# Multifoil markers: scaling and limits

**Lecturer:** Put Ni at $x>0$ and Pd at $x<0$, with inert markers at every foil interface. Measure $x$ from the initial contact plane, in the frame of the unreacted ends. Assume one solid solution, constant molar volume, no pores, flow along $x$ and intrinsic diffusivities $D_{Ni}$ and $D_{Pd}$, hence also an interdiffusivity $\tilde D$, set by composition alone. For thick ends and a sharp initial step, composition depends on $x/\sqrt t$, and the lattice velocity is $t^{-1/2}$ times a function of $x/\sqrt t$. A marker from $x_0$ then sits at $x=x_0+y$, with $y=\sqrt t\,f(x_0/\sqrt t)$. Differentiating at fixed $x_0$,

$$v=\frac{1}{2t}\left(y-x_0\frac{\partial y}{\partial x_0}\right)\quad\text{at } x=x_0+y .$$

**Student:** One velocity can't give two intrinsic diffusivities.

**Lecturer:** It gives their difference. With $N$ the Ni fraction, site balance requires $v=(D_{Ni}-D_{Pd})\,\partial N/\partial x$. The composition profile of the same anneal supplies the second equation, by Boltzmann–Matano:

$$\tilde D(N)=-\frac{1}{2t}\frac{\partial x}{\partial N}\int_0^{N}x\,dN'=(1-N)D_{Ni}+ND_{Pd}.$$

Hence, wherever $\partial N/\partial x\neq0$,

$$D_{Ni}=\tilde D+\frac{Nv}{\partial N/\partial x},\qquad D_{Pd}=\tilde D-\frac{(1-N)v}{\partial N/\partial x}.$$

## Dimensionless groups

**Student:** Which parameters matter?

**Lecturer:** Take a model stack with constant $\tilde D=D$ and constant $\delta=D_{Ni}-D_{Pd}>0$. The quantities $y,x_0,t,D,\delta$ contain length and time, leaving three groups. With $\lambda=2\sqrt{Dt}$, they are $\eta=y/\lambda$, $a=x_0/\lambda$ and $\varepsilon=\delta/D$. The profile is $N=\frac12[1+\mathrm{erf}(x/\lambda)]$, so

$$\eta-a\eta'=\kappa e^{-(a+\eta)^2},\qquad \kappa=\frac{\varepsilon}{2\sqrt\pi}.$$

**Student:** Can $\varepsilon$ be large?

**Lecturer:** No. $D_{Pd}=D-(1-N)\delta\ge0$ at $N\to0$ requires $\varepsilon\le1$. The contact-plane marker obeys $\eta_0=\kappa e^{-\eta_0^2}$, so $\eta_0=\kappa-\kappa^3+\dots$ for small $\varepsilon$. At the upper bound $\varepsilon=1$, the root is 0.263, against 0.260 from the two terms.

## Near and far markers

**Lecturer:** For small $\varepsilon$ at fixed $a$, evaluate $v$ at $x_0$ and integrate over time:

$$\eta=\frac{\kappa}{2}\int_0^1\frac{e^{-a^2/s}}{\sqrt s}\,ds=\kappa\left[e^{-a^2}-\sqrt\pi\,|a|\,\mathrm{erfc}|a|\right].$$

For $|a|\gg1$ this becomes

$$\eta\simeq\frac{\kappa e^{-a^2}}{2a^2}\left(1-\frac{3}{2a^2}\right).$$

The crossover $|a|=1$ lies at $t=x_0^2/(4D)$.

**Student:** Near $a=0$ your slope is $\mp\varepsilon/2$ on the two sides. Is that the true limit?

**Lecturer:** Not at fixed $\varepsilon$. Put $u=a+\eta=\eta_0+w$ and linearise: $aw'=(1+2\eta_0^2)w$. Thus $w\propto|a|^{1+2\eta_0^2}$ on each side, and $\eta'\to-1$. The extra factor $|a|^{2\eta_0^2}$ falls to $1/e$ at $|a|=e^{-1/(2\eta_0^2)}$. Since $a\eta'\to0$ anyway, the contact marker gives $v=y/(2t)$.

## Foil thickness and stack length

**Student:** You have foils of thickness $h$, so you don't have a derivative.

**Lecturer:** Use central differences, and let $b=h/\lambda$. The slope gains $b^2\eta'''/6$. To first order in $\varepsilon$, $\eta'''=-4a\kappa e^{-a^2}$ for $a>0$, so $v$ is overestimated by the fraction $2a^2b^2/3$ for small $b$. For $b\gg1$, the nearest neighbour moves by $\lambda\kappa e^{-b^2}/(2b^2)$, and its signal vanishes. At the crossover $b=1$, or $t_h=h^2/(4D)$, it moves 8.91 percent as far as the contact marker, to first order.

**Student:** And long anneals?

**Lecturer:** Let each side have $M$ foils, $L=Mh$, and sealed ends. Image steps at $\pm2L$ change the gradient at $x=0$ by the fraction $-2e^{-L^2/(Dt)}$ at early times. At late times the two slowest Fourier modes give, at $x=0$,

$$\frac{\partial N}{\partial x}\simeq\frac1L e^{-\pi^2Dt/(4L^2)}\left(1+e^{-2\pi^2Dt/L^2}\right),$$

so similarity is lost. The leading early and late forms come closest in ratio at $t_L=2L^2/(\pi^2D)$, which I take as the crossover. The window has $t_L/t_h=8M^2/\pi^2$.

## Numbers

**Student:** Now the 20 µm foils.

**Lecturer:** Assume $D=$ 10⁻¹⁴ m²/s, $\delta=$ 5 × 10⁻¹⁵ m²/s and $M=$ 10; anneal for 3.6 × 10⁵ s. These results belong to the model.

| Quantity | Value |
|---|---|
| $\lambda$ | 120 µm |
| $t_h$ | 1.00 × 10⁴ s |
| $t_L$ | 8.11 × 10⁵ s |
| contact-marker displacement | 16.6 µm |
| its velocity | 23.1 pm/s |
| displacement from $x_0=3h$, first order | 5.99 µm |
| slope-induced error in $v$ there | 0.463 percent |
| end correction at $x=0$ | −0.00299 percent |

The anneal lies between $t_h$ and $t_L$. At the contact marker, $D_{Ni}=$ 1.29 × 10⁻¹⁴ m²/s and $D_{Pd}=$ 7.89 × 10⁻¹⁵ m²/s.

**Student:** And the slope that tends to $-1$?

**Lecturer:** Its crossover is at $|x_0|=$ 5.47 × 10⁻¹⁶ m, far below the foil thickness. The markers at $\pm h$ therefore do not reach that limit.

The displacement is largest at the contact plane and falls with distance from it, and a longer anneal moves markers farther out in the stack. The curves show the first-order $y$ against $x_0$ on the Ni side at three anneal times, with $D=$ 10⁻¹⁴ m²/s and $\delta=$ 5 × 10⁻¹⁵ m²/s held fixed; the Pd side is the mirror image.

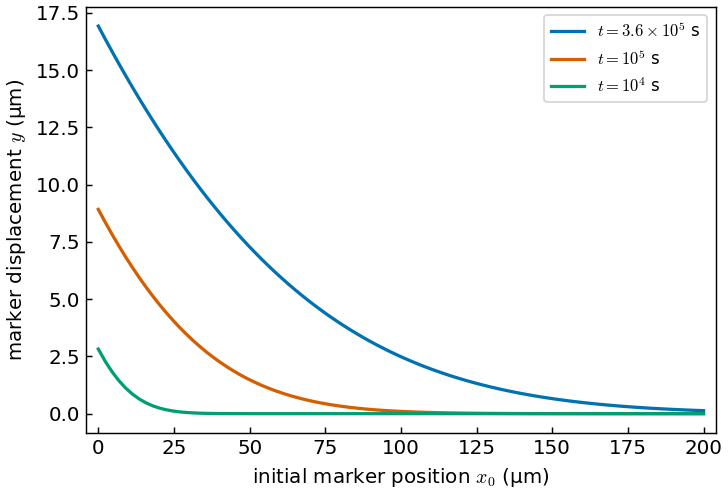

